# Choosing the thickness of a graphite spin filter

A graphite spacer between nickel (111) electrodes should pass minority spin and hold the mean majority transmission below $1\times10^{-7}$. One layer lets through $9.3\times10^{-3}$ of majority spin. Choose the smallest number of layers that meets the limit, and check the margin against bulk graphite.

Both panels come from tight-binding models of clean, aligned crystals without spin-orbit coupling. Panel (a) compares finite stacks, averaged over in-plane wave vectors. Panel (b) gives the decay per layer at one wave vector, measured from the zone corner K.

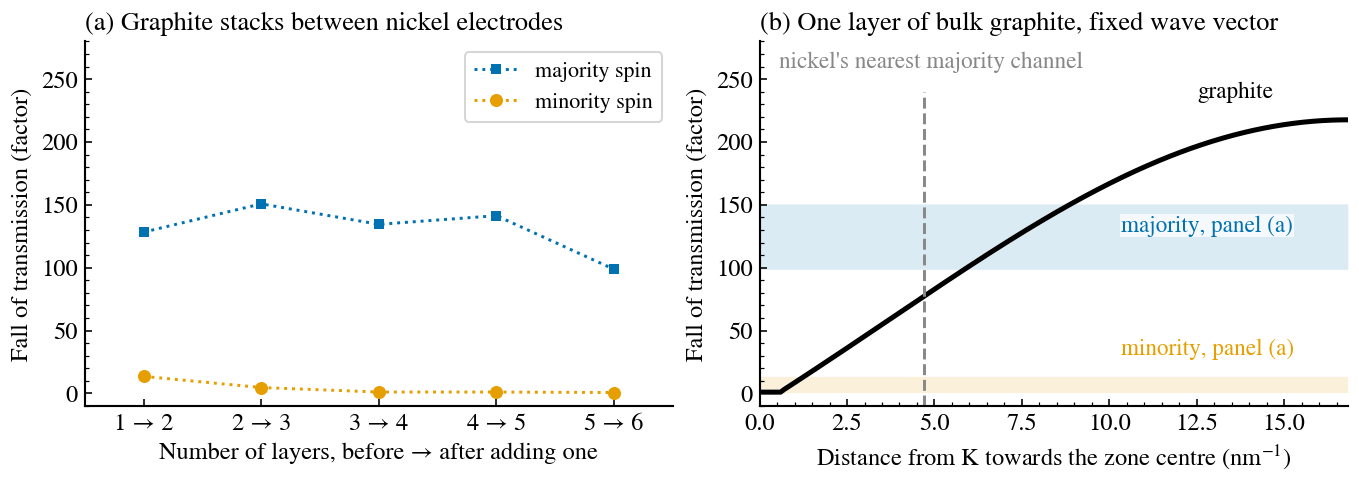

**Choice: four layers.** Divide the single-layer value by the heights of the first two blue squares: three layers still leak about $5\times10^{-7}$. Dividing by the third square as well gives about $4\times10^{-9}$, some 25 times below the limit. The orange point for that same step lies close to 1, so the fourth layer costs minority spin almost nothing.

**Check from the bulk.** The black curve turns a loss per layer into a distance in wave vector. It crosses the blue band between about 6 and 9 nm$^{-1}$, to the right of the dashed line, where nickel's majority channels begin. The stacks thus decay as if their majority electrons came from beyond that edge, as an average over many channels should.

For a cautious estimate, give every majority electron the decay at the edge itself, about 75 per layer. Three added layers then leave

$$\frac{9.3\times10^{-3}}{75^3}\approx2.2\times10^{-8},$$

still 4.5 times below the limit.

**What would change the choice.** The model's exchange splitting is 0.7 eV; photoemission on nickel gives about 0.3 eV, which would move the dashed line to about 2 nm$^{-1}$. The curve there reads roughly 25. With the same single-layer value, the cautious estimate becomes $6\times10^{-7}$ for four layers and $2\times10^{-8}$ for five. Four might still pass, but only five would meet the limit even on the cautious estimate, so five becomes the safe choice. Spin-orbit mixing adds a leak that thickness alone may not remove, so this limit covers only spin-conserving transmission.